# Solution key: the triangular prism and second-order hyperfine mixing

**Question.** A model atom with $^3P$ levels has an assumed nuclear spin $I=$ 4.5. Magnetic dipole coupling acts within $J=2$ and between $J=2$ and $J'=1$; electric quadrupole coupling acts within $J=2$ alone. All other couplings of $J=2$ are set to zero. The level $J=2$ lies above $J'=1$ by an assumed $\Delta=$ 12 THz. Energies are divided by $h$.

A calculation to second order lists the energies $E_F$ below, measured from the $J=2$ energy without hyperfine coupling. The values are made up for this exercise and rounded to three decimals. Each has an independent standard error $\sigma=$ 0.002 MHz, rounding included.

| $F$ | $E_F$ / MHz |
|---|---|
| $I-2$ | 2286.901 |
| $I-1$ | 1541.144 |
| $I$ | 597.861 |
| $I+1$ | −531.301 |
| $I+2$ | −1832.101 |

Derive the Biedenharn-Elliott identity from the triangular prism. Use it to infer the dipole constant $A$, the quadrupole constant $B$ and the size of the off-diagonal dipole coupling $M$, with their errors.

## (a) The prism cut through three lines

**Conventions.** A node is a $3jm$ symbol. A line $j$ carries $m$ at one end and $-m$ at the other, with a factor $(-1)^{j-m}$ and a sum over $m$. An odd exchange of columns, or reversal of all three projections, multiplies a node by $(-1)^{j_1+j_2+j_3}$. Reversing the direction of a line gives $(-1)^{2j}$.

A triangle with lines $l_1,l_2,l_3$ and outer lines $j_1,j_2,j_3$ is rotationally invariant, so it is a multiple of one node. The multiple is the $6j$ symbol:

$$\sum_{n_1n_2n_3}(-1)^{\sum_i(l_i-n_i)}
\begin{pmatrix}j_1&l_2&l_3\\m_1&-n_2&n_3\end{pmatrix}
\begin{pmatrix}l_1&j_2&l_3\\n_1&m_2&-n_3\end{pmatrix}
\begin{pmatrix}l_1&l_2&j_3\\-n_1&n_2&m_3\end{pmatrix}
=\begin{Bmatrix}j_1&j_2&j_3\\l_1&l_2&l_3\end{Bmatrix}
\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}.\tag{1}$$

The prism has triangles $(e,a,d)$ and $(f,b,c)$, joined by $p,q,r$. With Greek letters for the projections of the triangle lines and $\Phi$ for the product of the nine line factors,

$$\begin{aligned}\mathcal P=\sum\Phi\,&
\begin{pmatrix}p&a&d\\m_p&-\alpha&\delta\end{pmatrix}
\begin{pmatrix}e&q&d\\\varepsilon&m_q&-\delta\end{pmatrix}
\begin{pmatrix}e&a&r\\-\varepsilon&\alpha&m_r\end{pmatrix}\\
\times&\begin{pmatrix}p&b&c\\-m_p&-\beta&\gamma\end{pmatrix}
\begin{pmatrix}f&q&c\\\varphi&-m_q&-\gamma\end{pmatrix}
\begin{pmatrix}f&b&r\\-\varphi&\beta&-m_r\end{pmatrix}.\end{aligned}$$

Cut $p,q,r$ and apply (1) to each triangle. The two remaining nodes are joined by $p,q,r$ and contract to 1, because $m_p+m_q+m_r=0$ and the squares of a $3jm$ symbol sum to 1. Hence

$$\mathcal P=\begin{Bmatrix}p&q&r\\e&a&d\end{Bmatrix}\begin{Bmatrix}p&q&r\\f&b&c\end{Bmatrix}.\tag{2}$$

## (b) The same prism by reduction of a square

The lines $e,r,f,q$ form a square with legs $a,b,c,d$. The legs end on the two nodes joined by $p$. Recouple these nodes through a line $x$:

$$\begin{aligned}&\sum_{m_p}(-1)^{p-m_p}
\begin{pmatrix}p&a&d\\m_p&\alpha&\delta\end{pmatrix}
\begin{pmatrix}p&b&c\\-m_p&\beta&\gamma\end{pmatrix}\\
&=\sum_x(2x+1)(-1)^{p+b-c}\begin{Bmatrix}a&b&x\\c&d&p\end{Bmatrix}
\sum_\xi(-1)^{x-\xi}
\begin{pmatrix}a&b&x\\\alpha&\beta&\xi\end{pmatrix}
\begin{pmatrix}c&d&x\\\gamma&\delta&-\xi\end{pmatrix}.\end{aligned}\tag{3}$$

**Proof of (3).** The invariants on the right span all invariants of four angular momenta. Projecting on one of them, with $3jm$ orthogonality, gives its coefficient as $2x+1$ times a closed tetrahedron. Its phase relative to the $6j$ symbol has three sources:

- Reversing the projections in both $x$ nodes gives $(-1)^{a+b+c+d+2x}$. Since $\alpha+\beta+\gamma+\delta=0$, the part $(-1)^{a+b+c+d}$ supplies the missing line factors, and $(-1)^{2x}$ remains.
- Reversing line $d$ gives the factor $(-1)^{2j}$ with $j=d$.
- Ordering the node $(p,b,c)$ as $(c,b,p)$ gives $(-1)^{p+b+c}$.

As $c+d+x$ is an integer, the product is $(-1)^{p+b-c}$.

Insert (3) into $\mathcal P$, with $\alpha,\beta$ replaced by $-\alpha,-\beta$. Two triangles appear, both with outer lines $e,f,x$. Equation (1) gives:

| Part | $6j$ symbol | Phase exponent |
|---|---|---|
| recoupling | $\begin{Bmatrix}a&b&x\\c&d&p\end{Bmatrix}$ | $p+b-c$ |
| triangle $a,b,r$ | $\begin{Bmatrix}e&f&x\\b&a&r\end{Bmatrix}$ | $2a+(b+f+r)+(a+b+x)$ |
| triangle $c,d,q$ | $\begin{Bmatrix}c&d&x\\e&f&q\end{Bmatrix}$ | $2c+(d+e+q)$ |
| closing $e,f,x$ | none | $2x$ |

In the triangle rows, $2a$ and $2c$ come from reversed lines and each bracket from an odd reordering. The exponents add to $S+x+2(a+b+x)$, with $S=a+b+c+d+e+f+p+q+r$. The last term is even. Equating the result with (2) gives the **Biedenharn-Elliott identity**

$$\boxed{\sum_x(-1)^{S+x}(2x+1)
\begin{Bmatrix}a&b&x\\c&d&p\end{Bmatrix}
\begin{Bmatrix}c&d&x\\e&f&q\end{Bmatrix}
\begin{Bmatrix}e&f&x\\b&a&r\end{Bmatrix}
=\begin{Bmatrix}p&q&r\\e&a&d\end{Bmatrix}
\begin{Bmatrix}p&q&r\\f&b&c\end{Bmatrix}}\tag{4}$$

where $x$ runs over the values allowed by the triangle conditions.

## (c) Ranks contained in the second-order shift

Write the dipole coupling as $T^{(1)}\cdot N^{(1)}$, with electronic and nuclear tensors. In the Edmonds convention for reduced matrix elements, its element between $J=2$ and $J'=1$ at fixed $F$ is

$$V_F=(-1)^{1+I+F}\begin{Bmatrix}F&I&2\\1&1&I\end{Bmatrix}M,\qquad
M=\langle2\Vert T^{(1)}\Vert1\rangle\langle I\Vert N^{(1)}\Vert I\rangle,$$

with phases chosen so that $M$ is real. The shift is $V_F^2/\Delta=g\,c_F$, with

$$g=\frac{M^2}{\Delta},\qquad c_F=\begin{Bmatrix}F&I&2\\1&1&I\end{Bmatrix}^2 .$$

In (4) set $p=F$, $q=1$, $r=a=b=I$, $c=d=2$, $e=f=1$ and $x=k$. Then

$$c_F=\sum_{k=0}^{2}(-1)^{F+I+k}(2k+1)
\begin{Bmatrix}I&I&k\\2&2&F\end{Bmatrix}
\begin{Bmatrix}2&2&k\\1&1&1\end{Bmatrix}
\begin{Bmatrix}1&1&k\\I&I&I\end{Bmatrix}.\tag{5}$$

The triad $(1,1,k)$ ends the sum at the quadrupole rank. The $F$ dependence of each term is that of a first-order coupling of rank $k$: a constant for rank zero, and for the dipole and quadrupole ranks the functions

$$x_F=\tfrac12\,[F(F+1)-\Lambda-6],\qquad
q_F=\frac{3x_F^2+\frac32x_F-6\Lambda}{12I(2I-1)},\qquad \Lambda=I(I+1).$$

Here $x_F$ is the value of $\mathbf I\cdot\mathbf J$, and the first-order energy is $Ax_F+Bq_F$.

By (5), $c_F$ is a quadratic polynomial in $x_F$. It vanishes at $F=I-2$ and $F=I+2$, which $J'=1$ cannot reach. There $x_F=-2(I+1)$ and $x_F=2I$, respectively, so

$$c_F=\kappa\,(4\Lambda-2x_F-x_F^2)
=\kappa\left[2\Lambda-\tfrac32x_F-4I(2I-1)q_F\right].$$

Let the weight $w_F$ be the number of projections of $F$. Orthogonality of the $6j$ symbols gives $\sum_Fw_Fc_F=1/3$. The weighted sums of $x_F$ and $q_F$ vanish, and the weights add to $5(2I+1)$. Therefore

$$\kappa=\frac{1}{6\Lambda\cdot5(2I+1)} .$$

The energies have the form

$$E_F=2\Lambda\kappa g+\left(A-\tfrac32\kappa g\right)x_F+\left[B-4I(2I-1)\kappa g\right]q_F.\tag{6}$$

Intervals within $J=2$ fix the two brackets but cannot separate $A$, $B$ and $g$. The common shift supplies the third equation.

The constant, dipole and quadrupole parts of $c_F$ cancel at both ends of the plotted range, where $F=I-2$ and $F=I+2$. The curves show these parts and their sum against $x_F$ for $I=$ 4.5, continued between the five allowed values of $F$, which the points mark on the sum. The dipole part is a falling straight line, and the curvature of $c_F$ comes from the quadrupole part alone.

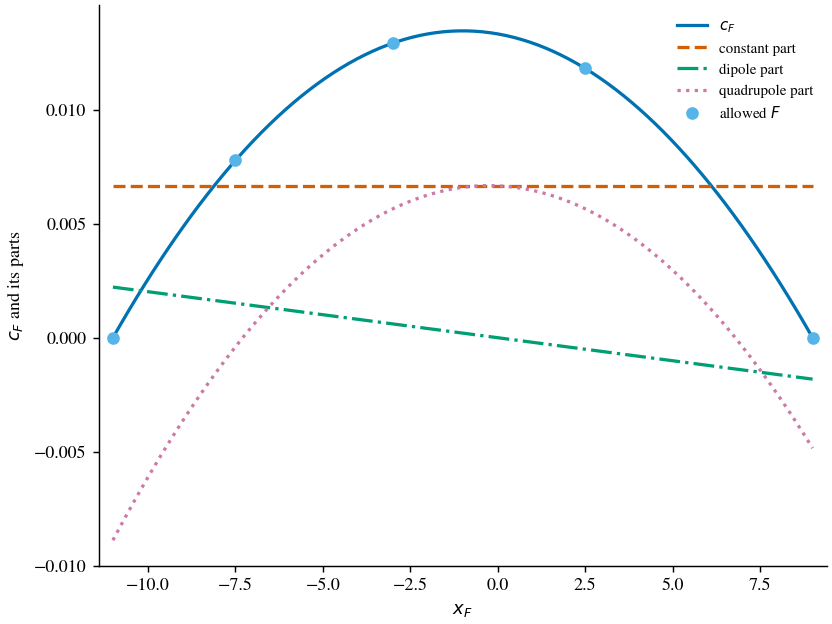

## (d) Inversion of the data

The constant, $x_F$ and $q_F$ are mutually orthogonal under the weights $w_F$. With $N_1=\sum_Fw_Fx_F^2$ and $N_2=\sum_Fw_Fq_F^2$, projection of (6) gives

$$g=3\sum_Fw_FE_F,$$
$$A=\sum_Fa_FE_F,\qquad a_F=w_F\left(\frac{x_F}{N_1}+\frac{9\kappa}{2}\right),$$
$$B=\sum_Fb_FE_F,\qquad b_F=w_F\left(\frac{q_F}{N_2}+12I(2I-1)\kappa\right).$$

The data yield $g=$ 12.43 MHz, and $\lvert M\rvert=\sqrt{g\Delta}$. The sign of $M$ stays undetermined, since the energies contain $M^2$.

## (e) Errors

For independent errors of equal size, the linear formulas give

$$\sigma_g=3\sigma\Big(\sum_Fw_F^2\Big)^{1/2},\quad
\sigma_A=\sigma\Big(\sum_Fa_F^2\Big)^{1/2},\quad
\sigma_B=\sigma\Big(\sum_Fb_F^2\Big)^{1/2}.$$

Differentiating $\lvert M\rvert=\sqrt{g\Delta}$ at fixed $\Delta$ gives, to first order, $\sigma_M=\tfrac12\lvert M\rvert\,\sigma_g/g$, with $\sigma_g=$ 0.14 MHz.

| Parameter | Inferred value | Standard error |
|---|---|---|
| $A$ / MHz | -205.3000 | 0.0001 |
| $B$ / MHz | 62.398 | 0.004 |
| $\lvert M\rvert$ / GHz | 12.21 | 0.07 |

The correlation coefficient of the errors of $A$ and $B$ is $\sum_Fa_Fb_F/\big(\sum_Fa_F^2\sum_Fb_F^2\big)^{1/2}=$ 0.45.

**Error in the energy zero.** A common offset $\eta$ in all $E_F$ changes the results by

$$\delta g=3\cdot5(2I+1)\eta,\qquad \delta A=\frac{3\eta}{4\Lambda},\qquad \delta B=\frac{2(2I-1)}{I+1}\,\eta .$$

For the assumed nuclear spin, $B$ moves by 2.91 times the offset.

**Error in $\Delta$.** Half of a small relative error in $\Delta$ enters $\lvert M\rvert$. It does not enter $A$ or $B$, whose formulas in (d) do not contain $\Delta$.

## (f) Consistency and the cost of ignoring the mixing

Five energies determine three parameters, so two conditions remain. By (6), the moments

$$R_k=\sum_Fw_F(-1)^{F+I}\begin{Bmatrix}I&I&k\\2&2&F\end{Bmatrix}E_F,\qquad k=3,4,$$

vanish for error-free data. Divided by their propagated standard errors, they are -1.55 for $k=3$ and 0.65 for $k=4$. Both lie within the chosen limit of 2 standard errors from zero, so the data are consistent with the model at that level.

A fit of the intervals without mixing returns the brackets of (6) in place of $A$ and $B$. It misplaces $A$ by −2.51 kHz and $B$ by −241 kHz. In magnitude these displacements are 18 and 59 times the standard errors of $A$ and $B$, so the second-order correction is required at the stated precision.